Pseudodielectric function of a weakly anisotropic crystal, worked out for 4H-SiC faces

1. What I want

An ellipsometer gives one complex number, ρ = r_p/r_s. If I convert it as though the sample were an isotropic half-space, I get a pseudodielectric function ⟨ε⟩. For a slightly anisotropic crystal I want to know how the three principal values of the dielectric tensor enter ⟨ε⟩ to first order in the anisotropy.

2. Premises and conventions

The crystal fills z > 0 and is homogeneous and nonmagnetic, with a bare, flat surface. The ambient, z < 0, has dielectric function 1. The plane of incidence is xz and the angle of incidence is φ, with 0 < φ < π/2. I write S = sin φ and C = cos φ.

The principal axes of the dielectric tensor lie along x, y and z, so the tensor is diagonal with entries

ε_x = ε + d_x,  ε_y = ε + d_y,  ε_z = ε + d_z.

Here ε is an isotropic reference value, possibly complex, and the d's are small. I keep terms linear in them. I require ε to differ from 0, 1 and S², because these values make denominators below vanish.

Fields vary as exp[i(k_x x + k_z z − ωt)]. With k₀ = ω/c₀ and c₀ the speed of light in vacuum, continuity along the surface fixes k_x = k₀S on both sides. In the crystal I take the root k_z whose wave decays into the crystal, or, if nothing decays, the one that carries energy into it. I define r_s as the ratio of reflected to incident E_y, and r_p as the ratio of reflected to incident H_y.

3. The two waves in the crystal

Nothing depends on y and the tensor is diagonal, so Maxwell's equations split into one set for (E_y, H_x, H_z) and another for (H_y, E_x, E_z). The s and p waves therefore do not mix.

s wave. Faraday's law gives H_x = −k_z E_y/(ωμ₀) and H_z = k_x E_y/(ωμ₀). Putting these into the y component of Ampère's law gives k_x² + k_z² = k₀²ε_y. Hence k_z = k₀Y with

Y² = ε_y − S².  (1)

p wave. Ampère's law gives E_x = k_z H_y/(ωε₀ε_x) and E_z = −k_x H_y/(ωε₀ε_z). Putting these into the y component of Faraday's law gives k_z²/ε_x + k_x²/ε_z = k₀², that is,

k_z² = k₀² ε_x (1 − S²/ε_z).

The quantity that enters the boundary condition is the ratio of E_x to H_y. I write it as E_x = Z H_y/(ε₀c₀), with Z = k_z/(k₀ε_x), so

Z² = (1 − S²/ε_z)/ε_x.  (2)

4. Reflection coefficients

In the ambient k_z = k₀C for the incident wave and −k₀C for the reflected one. For s light, continuity of E_y and H_x reads

1 + r_s = t_s,  C(1 − r_s) = Y t_s.

For p light, continuity of H_y and E_x reads

1 + r_p = t_p,  C(1 − r_p) = Z t_p.

Eliminating the transmitted amplitudes gives

r_s = (C − Y)/(C + Y),  r_p = (C − Z)/(C + Z).  (3)

So r_s knows ε_y alone, while r_p knows ε_x and ε_z.

5. From ρ to ⟨ε⟩

I could expand ln ρ, but that fails where r_p = 0. The combination u = (1 − ρ)/(1 + ρ) = (r_s − r_p)/(r_s + r_p) avoids the trouble. Over the common denominator (C + Y)(C + Z), the numerators are

r_s − r_p:  (C − Y)(C + Z) − (C − Z)(C + Y) = 2C(Z − Y),
r_s + r_p:  (C − Y)(C + Z) + (C − Z)(C + Y) = 2(C² − YZ).

Therefore

u = C(Y − Z)/(YZ − C²).  (4)

Now the isotropic case. Put all three principal values equal to ε and write q for the root k_z/k₀, so q² = ε − S². Then Y = q and Z = q/ε, which gives

Y − Z = q(ε − 1)/ε,
YZ − C² = (ε − S² − εC²)/ε = S²(ε − 1)/ε.

Equation (4) becomes u = Cq/S². Solving for q and using ε = S² + q² gives ε = S² + S⁴u²/C². The pseudodielectric function is this same conversion applied to any measured ρ:

⟨ε⟩ = S² + S² tan²φ [(1 − ρ)/(1 + ρ)]².

For the anisotropic crystal I insert (4) and obtain the closed form

⟨ε⟩ = S² + w²,  w = S²(Y − Z)/(YZ − C²),  (5)

with Y and Z from (1) and (2). No expansion has been made yet.

6. First-order changes of Y and Z

From (1), 2q δY = d_y.

From (2), Z² = 1/ε_x − S²/(ε_xε_z). Its first-order change is

δ(Z²) = −d_x/ε² + S²(d_x + d_z)/ε³ = [−(ε − S²)d_x + S²d_z]/ε³.

At the reference point Z = q/ε, so δ(Z²) = (2q/ε) δZ. Multiplying by ε³ gives

2qε² δZ = −(ε − S²)d_x + S²d_z.  (6)

7. First-order change of ⟨ε⟩

Let D = YZ − C², which is S²(ε − 1)/ε at the reference point. Differentiating w gives

δw = (S²/D) [δY − δZ − ((Y − Z)/D)(Z δY + Y δZ)].

At the reference point S²/D = ε/(ε − 1) and (Y − Z)/D = q/S². The factor multiplying δY in the bracket is

1 − q²/(εS²) = (εS² − ε + S²)/(εS²) = −(εC² − S²)/(εS²),

and the factor multiplying −δZ is

1 + q²/S² = ε/S².

So

δw = −[(εC² − S²) δY + ε² δZ]/[(ε − 1)S²].

Since w = q at the reference point, δ⟨ε⟩ = 2q δw. With 2q δY = d_y and (6) this becomes the result:

⟨ε⟩ = ε + [(ε − S²)d_x − (εC² − S²)d_y]/[(ε − 1)S²] − d_z/(ε − 1).  (7)

This is the Aspnes formula. I name its weights a_x, a_y and a_z:

a_x = (ε − S²)/[(ε − 1)S²],
a_y = −(εC² − S²)/[(ε − 1)S²],
a_z = −1/(ε − 1).

8. Checks and consequences

Sum of the weights. Over the common denominator (ε − 1)S², the numerators add up to ε − S² − εC² + S² − S² = (ε − 1)S². The weights therefore sum to 1. An equal shift of all three principal values moves ⟨ε⟩ by that same shift, as it must. It also means that my choice of reference value does not matter to first order: raising ε by a small amount and lowering every d by that amount leaves (7) unchanged.

Large |ε|. At fixed φ the weights tend to

a_x → 1/S²,  a_y → −C²/S²,  a_z → 0.

The normal component drops out, and the y weight is −C² times the x weight. At 70° the factor C² is 0.117. In this limit and at this angle, the reading therefore follows mainly ε_x, the component along the line where the plane of incidence meets the surface.

The angle tan²φ = ε, for real ε > 1. Here εC² = S², so a_y = 0. The reason can be read from (3): r_p vanishes for the isotropic reference, so a small change of r_s changes ρ = r_p/r_s in second order at most. The other weights are then a_x = ε/(ε − 1) and a_z = −1/(ε − 1). Equation (7) passes smoothly through this angle, since I never divided by r_p.

Not an average. For real ε > 1, a_x − 1 = εC²/[(ε − 1)S²] is positive and a_z is negative. So ⟨ε⟩ can lie outside the interval spanned by the principal values.

9. What the symmetry of 4H-SiC leaves

The compiled listing of 2001 puts 4H-SiC in the hexagonal space group P6₃mc. Its sixfold screw axis turns the crystal by π/3 about the hexagonal axis, and the translation that goes with the turn has no effect on a uniform tensor. The tensor must therefore commute with this rotation. I take it as symmetric, with no magnetic field or magnetisation present.

Let the block perpendicular to the axis have diagonal entries α and δ and off-diagonal entry β. Its commutator with the rotation is sin(π/3) times the matrix with rows (2β, δ − α) and (δ − α, −2β). It vanishes when β = 0 and α = δ, and in no other case. The two entries that couple the axis to the perpendicular plane form a vector which the rotation must leave unchanged. The determinant of the plane rotation minus the identity is 2 − 2cos(π/3) = 1, which is not zero, so that vector is zero.

The crystal is thus uniaxial, with one value ε_o perpendicular to the hexagonal axis and one value ε_e along it. I set ε = ε_o and Δ = ε_e − ε_o. Three mountings satisfy the premises of section 2:

axis along x:  ⟨ε⟩ = ε_o + a_x Δ
axis along y:  ⟨ε⟩ = ε_o + a_y Δ
axis along z:  ⟨ε⟩ = ε_o − Δ/(ε_o − 1)

The third line, which belongs to a basal face, contains no φ. Changing the angle of incidence on that face cannot separate Δ from ε_o to first order.

On a face that contains the axis, a quarter turn of the sample about its normal swaps the first two mountings. Subtracting the two readings gives

⟨ε⟩(axis along x) − ⟨ε⟩(axis along y) = Δ [ε_o(1 + C²) − 2S²]/[(ε_o − 1)S²].  (8)

This difference does give access to Δ.

10. Numerical illustration

I take light of photon energy 2.0 eV, below the 4H-SiC band gap compiled at 3.26 eV (Deguchi 2016). My model crystal has no absorption below the gap, so its tensor is real. I assume ε_o = 7.0 and ε_e = 7.3, hence Δ = 0.30. These are model values, and the results below belong to the model. The angle of incidence is 70°.

The weights are

a_x = 1.15,  a_y = 0.0121,  a_z = −0.167.

The y weight is small because tan²φ = ε_o is met at 69.3°, less than one degree from the chosen angle. The z weight is larger in magnitude than the y weight, so at this ε_o the normal component still counts more than the y component. The ratio |a_z|/a_x is 0.144.

For each mounting I list ⟨ε⟩ from the first-order formula (7), then from the closed form (5):

axis along x:  7.3464  and  7.3487
axis along y:  7.0036  and  7.0035
axis along z:  6.9500  and  6.9524

In all three cases the first-order shift from ε_o agrees with the closed-form shift to within a tenth of the latter.

With the axis along z, ⟨ε⟩ stays almost level as the angle of incidence changes. The curves give the closed form (5) for the three mountings against φ, with ε_o = 7.0 and ε_e = 7.3 held fixed. The reading with the axis along x falls towards ε_e as φ grows, while the one with the axis along y rises and crosses ε_o at the angle where tan²φ = ε_o.

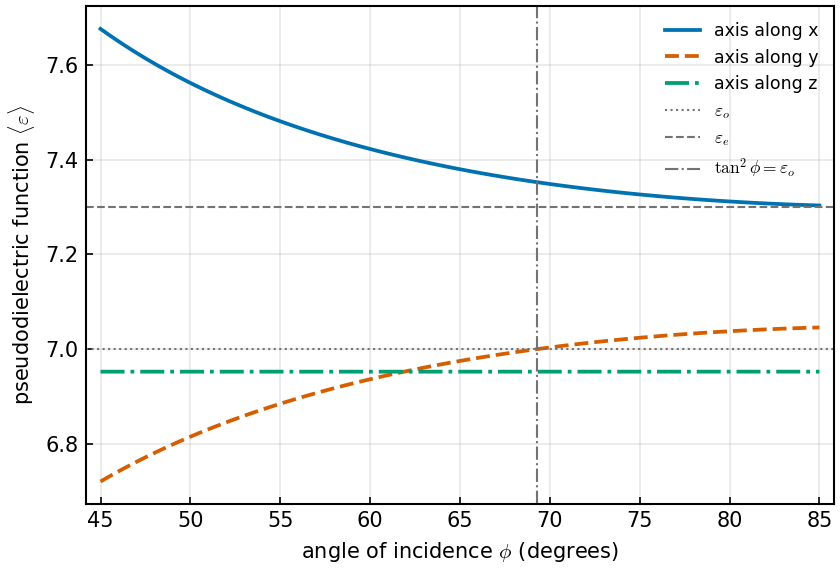

With the axis along x the reading lies above both principal values, and with the axis along z it lies below both. Reading the basal face as if it gave ε_o directly would make the answer too low by 0.048.

Finally I treat the two closed-form values for the axis along x and along y as data and invert (8). This returns Δ = 0.302, against the assumed 0.30.